# More ions or hotter electrons: two ways to charge dust grains

Whether it pays more to raise the ion density $n_i$ or the electron temperature $T_e$ depends on what limits the grain charge $-Ze$. At the left-hand black point in Fig. 1a, each grain holds $Z=92$ electrons. Doubling $n_i$ takes it just past the 150 contour, to $Z\approx153$, a gain of about 66%. Doubling $T_e$ leaves it short of the 100 contour, which no heating can reach at this ion density: the plasma is neutral overall, so $Z$ must stay below $n_i/n_d$, where $n_d$ is the grain density. At the right-hand point this ceiling is 1000, far above the actual charge. The limit there is the grain's own repulsion of electrons, which hotter electrons overcome more easily. Now the orange arrow crosses a contour and nearly reaches the next, while the teal one crosses none.

For small changes at 3 eV, the preference switches where the curves in Fig. 1b cross. The dashed line in Fig. 1a extends this crossing to other temperatures, and its upward slope means that heating can use up its own advantage. From 3 eV at $n_i=5\times10^{10}\ \mathrm{cm^{-3}}$, heating is the better option only until the vertical path meets the dashed line, between 6 and 7 eV. Beyond that, a further 1% is better spent on ions. This ranking compares equal percentage changes, not their cost in power, and treats $n_i$ and $T_e$ as independent, whereas a real discharge links them.

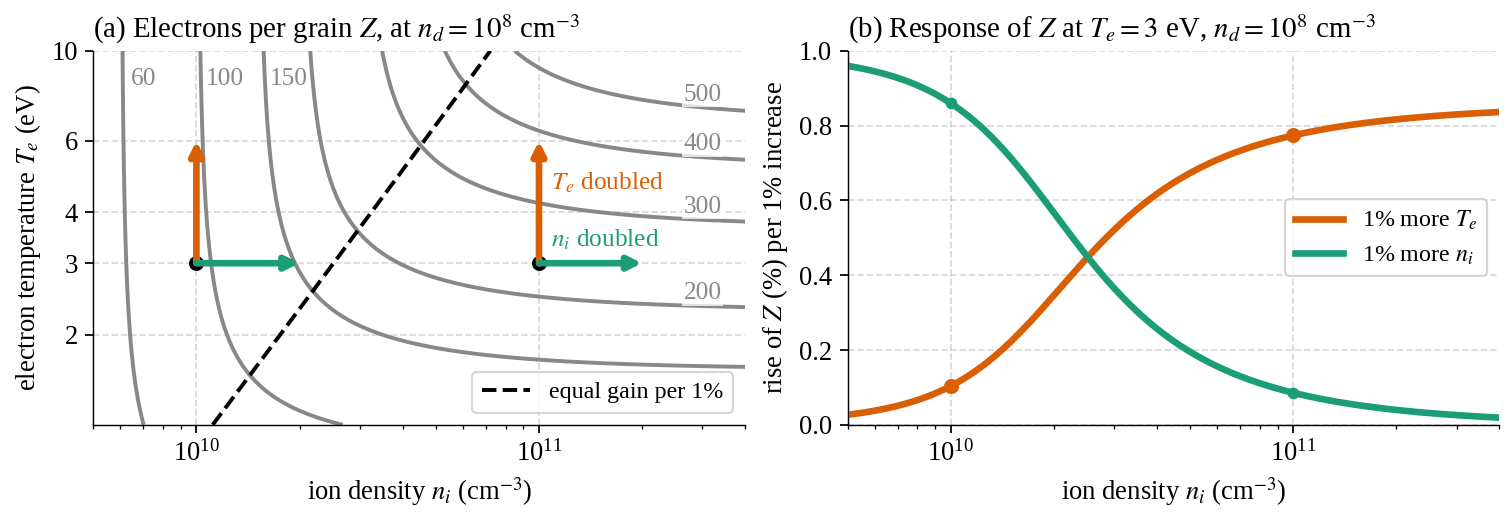

**Figure 1.** Calculated steady charge of grains of radius 50 nm in a plasma with ions of mass 40 u at 0.03 eV, for $n_d=10^8\ \mathrm{cm^{-3}}$. The model balances collisionless electron and ion collection, with overall neutrality and no electron emission. **(a)** Contours of $Z$ (grey); arrows show a doubling of $T_e$ (orange) or $n_i$ (teal). On the dashed line, a 1% rise in either gives the same gain. **(b)** Percentage rise of $Z$ per 1% increase in each quantity at $T_e=3$ eV; dots correspond to the black points in (a).